# Variable focus from a sliding aspheric pair

Two plates with complementary cubic profiles, slid in opposite directions across a pupil, add an optical path that is quadratic in the pupil coordinates and linear in the slide. This page derives that path, estimates what the thin-plate step leaves out, and finds the slide that best refocuses a lens of finite numerical aperture.

## Premises and conventions

- Light travels along $+z$. For the axial image point it crosses the pupil parallel to $z$. The pupil is a disk of radius $R$, with $r^2=x^2+y^2\le R^2$.
- Both plates have refractive index $n$ at the working wavelength. The surrounding gas has index 1.
- Each plate has one flat face and one shaped face, and the shaped faces look at each other across a mean gap $G$. The exit face of the second plate lies in the pupil plane.
- With the plates centred, their thicknesses are

$$t_1=t_0+A\,P(x,y),\qquad t_2=t_0-A\,P(x,y),\qquad P(x,y)=xy^2+\frac{x^3}{3}.$$

- $P$ is a length cubed, so $A$ is an inverse length squared.
- Plate 1 moves by $-d$ along $x$ and plate 2 by $+d$. Each plate therefore moves by $|d|$, and their relative displacement is $2|d|$. A negative $d$ reverses both motions.
- The thin-plate limit means that the optical path is kept to first order in $A$.

## Step 1: the path of the shifted pair

A ray parallel to $z$ that meets a thickness $t$ of glass in place of gas gains the path $(n-1)t$. To first order in $A$, the bending of the ray between the shaped faces does not enter, so both thicknesses are taken at the same $(x,y)$.

A profile moved by $-d$ has at $x$ the value it formerly had at $x+d$. The total thickness is therefore

$$t_1(x+d,y)+t_2(x-d,y)=2t_0+A\left[P(x+d,y)-P(x-d,y)\right].$$

The two parts of $P$ give

$$(x+d)y^2-(x-d)y^2=2d\,y^2,$$

$$\frac{(x+d)^3-(x-d)^3}{3}=\frac{6x^2d+2d^3}{3}=2d\,x^2+\frac{2d^3}{3}.$$

Adding them and multiplying by $(n-1)A$ gives the path

$$\Phi(x,y)=2(n-1)A\,d\,(x^2+y^2)+\frac{2}{3}(n-1)A\,d^3+2(n-1)t_0 .$$

The last two terms do not depend on $x$ or $y$. They shift the phase of the whole pupil together and leave the focus unchanged. The part that varies over the pupil is

$$\boxed{\,\Phi(r)-\Phi(0)=2(n-1)A\,d\,r^2\,}$$

It is linear in $d$ and contains no power of $r$ above the second. For $Ad>0$ the edge of the pupil is delayed with respect to the centre, so the pair acts as a diverging lens. For $Ad<0$ it acts as a converging lens.

## Step 2: why the profile is this cubic

Suppose a smooth profile $P$ is required to satisfy, for every $d$,

$$P(x+d,y)-P(x-d,y)=2d(x^2+y^2)+c(d).$$

Divide by $2d$ and let $d\to0$. The left side tends to $\partial P/\partial x$, so $c(d)/(2d)$ tends to some constant $c_0$, and

$$\frac{\partial P}{\partial x}=x^2+y^2+c_0 .$$

Integration over $x$ gives

$$P=\frac{x^3}{3}+xy^2+c_0x+h(y).$$

The function $h(y)$ cancels in the difference, and $c_0x$ contributes the constant $2c_0d$. Neither changes the focus. The choice $c_0=0$, $h=0$ gives the profile used here.

The plates must stay thicker than zero wherever light can cross them. The coordinates of a plate reach out to radius $R+|d|$. With $x=r\cos\varphi$ and $y=r\sin\varphi$,

$$P=r^3\cos\varphi\left(1-\frac{2}{3}\cos^2\varphi\right).$$

The derivative of the angular factor with respect to $\cos\varphi$ is $1-2\cos^2\varphi$. It vanishes at $\cos\varphi=1/\sqrt2$, where the factor equals $\sqrt2/3$. This exceeds the value $1/3$ at $\cos\varphi=1$, so it is the maximum. It is therefore sufficient that

$$t_0>\frac{\sqrt2}{3}\,|A|\,(R+|d|)^3 .$$

## Step 3: the first terms beyond the thin-plate limit

In a medium of index $\nu$, write the optical path as $S=\nu z+W(x,y,z)$. The eikonal equation $|\nabla S|^2=\nu^2$ gives

$$\frac{\partial W}{\partial z}=\sqrt{\nu^2-|\nabla_\perp W|^2}-\nu=-\frac{|\nabla_\perp W|^2}{2\nu}+\dots$$

Since $W$ is of order $A$, the term shown is of order $A^2$. It acts over two distances.

**The gap.** Behind plate 1 the path is $W=(n-1)A\,P(x+d,y)$. The gradient of the profile satisfies

$$|\nabla P|^2=(x^2+y^2)^2+4x^2y^2=r^4(1+\sin^2 2\varphi)\le 2r^4 .$$

**The glass of plate 2.** Behind its shaped face the first-order path is the result of Step 1, with gradient $4(n-1)A\,d\,r$. The mean distance travelled in this glass is $t_0$.

The height of the shaped faces changes both distances by amounts of order $A$, which affects $W$ at order $A^3$. The complete second-order term $W_2$ is thus bounded by

$$|W_2|\le G(n-1)^2A^2(R+|d|)^4+\frac{8t_0}{n}(n-1)^2A^2d^2R^2 .$$

## Step 4: what a displaced wafer requires

Let the lens group behind the pupil have focal length $f$ and form a perfect axial focus at $z=0$ in gas of index 1. Two premises connect pupil and image:

- the sine condition, $r=f\sin\theta$, so that $R=f\,\mathrm{NA}$;
- the Debye representation, in which the field near focus is a sum of plane waves, one for each pupil point, travelling at the angle $\theta$ to the axis.

From here on, $z$ is the axial position of the wafer surface relative to the original focus, positive downstream. Over this distance a plane wave gains the path $z\cos\theta$. Introduce

$$u=\frac{r^2}{R^2},\qquad C(u)=\cos\theta=\sqrt{1-\mathrm{NA}^2u},\qquad Q=2(n-1)A\,d\,R^2 .$$

Apart from a constant, the path at the wafer is

$$\Psi(u)=Q\,u+z\,C(u).$$

The plates supply a term linear in $u$, whereas the displacement produces a square root. At finite aperture the two do not cancel completely. The criterion adopted here is that $Q$ shall minimise the variance of $\Psi$ over the pupil, with equal weight for equal pupil area. Since $r\,dr$ is proportional to $du$, this means equal weight in $u$ from 0 to 1.

## Step 5: the best slide

Angle brackets denote the mean over $u$. Define

$$K=\langle uC\rangle-\langle u\rangle\langle C\rangle,\qquad V=\langle C^2\rangle-\langle C\rangle^2 .$$

With $\langle u\rangle=1/2$ and the variance of $u$ equal to $1/12$,

$$\mathrm{Var}(\Psi)=\frac{Q^2}{12}+2QzK+z^2V .$$

This upward parabola in $Q$ has its minimum at

$$Q=\kappa z,\qquad \kappa=-12K .$$

To find the means, use $C$ itself as the variable of integration. Then $u=(1-C^2)/\mathrm{NA}^2$ and $du=-2C\,dC/\mathrm{NA}^2$. The lower limit of $C$ is $\gamma=\sqrt{1-\mathrm{NA}^2}$, so

$$\langle C\rangle=\frac{2}{\mathrm{NA}^2}\int_\gamma^1C^2\,dC=\frac{2(1-\gamma^3)}{3\,\mathrm{NA}^2},$$

$$\langle uC\rangle=\frac{2}{\mathrm{NA}^4}\int_\gamma^1(1-C^2)C^2\,dC=\frac{2}{\mathrm{NA}^4}\left[\frac{1-\gamma^3}{3}-\frac{1-\gamma^5}{5}\right].$$

Insert these into $\kappa=6\langle C\rangle-12\langle uC\rangle$ and put $\mathrm{NA}^2=1-\gamma^2$. Over the common denominator,

$$\kappa=\frac{4}{5}\,\frac{1-5\gamma^2+5\gamma^3-\gamma^5}{(1-\gamma^2)^2}.$$

The numerator factors as $(1-\gamma)^3(1+3\gamma+\gamma^2)$, which leaves

$$\kappa=\frac{4}{5}\,\frac{(1-\gamma)(1+3\gamma+\gamma^2)}{(1+\gamma)^2}.$$

The definition of $Q$ now gives the slide of each plate:

$$\boxed{\,d=\frac{\kappa\,z}{2(n-1)A\,R^2}\,}$$

At a fixed numerical aperture the focus correction is linear in the slide.

**Check at small aperture.** As $\gamma\to1$, $\kappa\to1-\gamma\to\mathrm{NA}^2/2$. With $R=f\,\mathrm{NA}$ the result becomes

$$z=4(n-1)A\,d\,f^2 .$$

The same relation follows from paraxial optics. The pair deflects a ray outward by the slope $4(n-1)A\,d\,r$, so it has focal length $f_p$ with $1/f_p=-4(n-1)A\,d$. Newton's equation then gives a focus shift of $-f^2/f_p$, in agreement.

## Step 6: the path error that remains

Without correction, $Q=0$ and the rms path error is $\sigma_0=|z|\sqrt V$. The mean square is $\langle C^2\rangle=1-\mathrm{NA}^2/2=(1+\gamma^2)/2$, and $\langle C\rangle=2(1+\gamma+\gamma^2)/[3(1+\gamma)]$. Subtracting the square of the latter and factoring gives

$$\sigma_0=\frac{|z|}{3}\,\frac{1-\gamma}{1+\gamma}\sqrt{\frac{1+4\gamma+\gamma^2}{2}} .$$

At the best slide the variance is $z^2(V-\kappa^2/12)$. Inserting $V$ and $\kappa$, the difference factors once more:

$$\sigma=\frac{|z|}{15}\left(\frac{1-\gamma}{1+\gamma}\right)^2\sqrt{\frac{1+8\gamma+\gamma^2}{2}} .$$

Because $1-\gamma=\mathrm{NA}^2/(1+\gamma)$, at small aperture $\sigma_0$ varies as $\mathrm{NA}^2$ and $\sigma$ as $\mathrm{NA}^4$. The remaining error comes from the difference between $\cos\theta$ and a function linear in $\sin^2\theta$. The first-order path of the plates is still purely quadratic.

## Numerical illustration

Consider a model dry projection lens at 248 nm with a pair of fused silica plates in its pupil. The wafer surface lies 500 nm downstream of the original focus. The model parameters are all assumed:

| Assumed parameter | Value |
|---|---|
| Index of the plates, $n$ | 1.5 |
| Numerical aperture, $\mathrm{NA}$ | 0.7 |
| Pupil radius, $R$ | 100 mm |
| Profile coefficient, $A$ | 0.01 $\mathrm{m^{-2}}$ |
| Mean plate thickness, $t_0$ | 10 mm |
| Mean gap, $G$ | 5 mm |

The aperture gives $\gamma=$ 0.7141 and $\kappa=$ 0.2843. The plates must therefore supply an edge-to-centre path of $Q=\kappa z=$ 142 nm. The formulas above then yield:

| Result for the model | Value |
|---|---|
| Slide of each plate, $d$ | 1.42 mm |
| Relative displacement, $2d$ | 2.84 mm |
| Slide from the small-aperture formula | 1.23 mm |
| Bound on the profile height, $\sqrt2A(R+d)^3/3$ | 4.92 µm |
| Rms path error before correction, $\sigma_0$ | 41.1 nm |
| Rms path error after correction, $\sigma$ | 1.76 nm |
| Bound on the second-order term, $\lvert W_2\rvert$ | 0.0133 nm |

The bound on the profile height is smaller than $t_0$, so the plates are thicker than zero wherever light crosses them. The bound on $|W_2|$ is smaller than $\sigma$, so in this model the finite aperture sets a larger path error than the second-order plate term. At the model's aperture the small-aperture formula gives too short a slide. With the slide $d$ of the table, the rms path error falls from 0.166 to 0.00710 wavelengths.

How much of the path error can the best slide remove as the numerical aperture grows? The plot shows the rms path error before and after correction for a wafer displacement held at $z=$ 500 nm, with the slide chosen anew at each aperture. Both errors rise with aperture, but the corrected one rises faster, so the slide removes a smaller fraction of the error at high aperture.

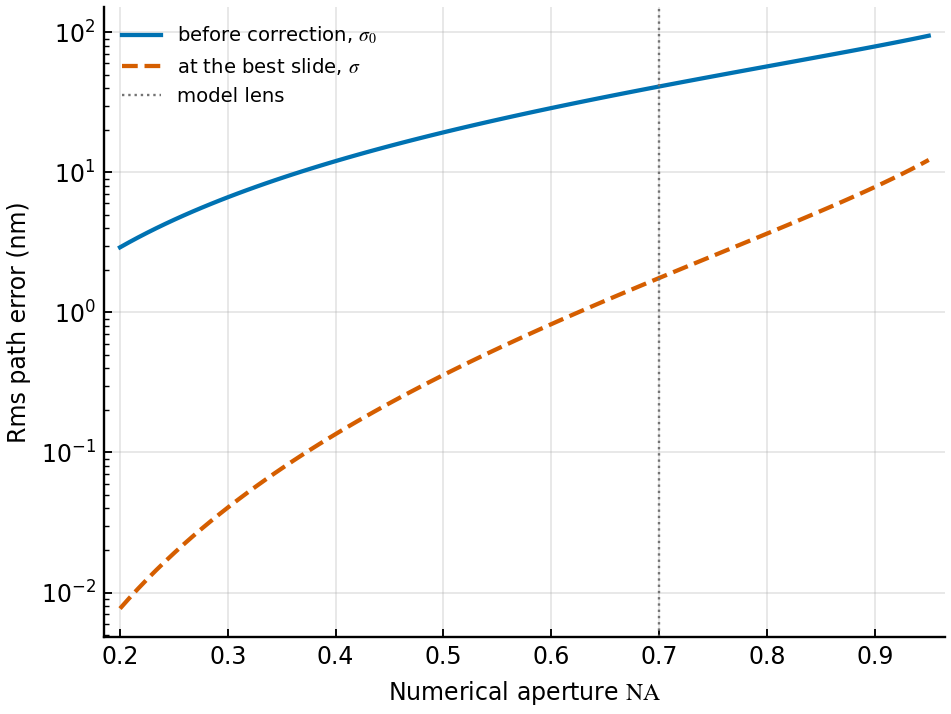

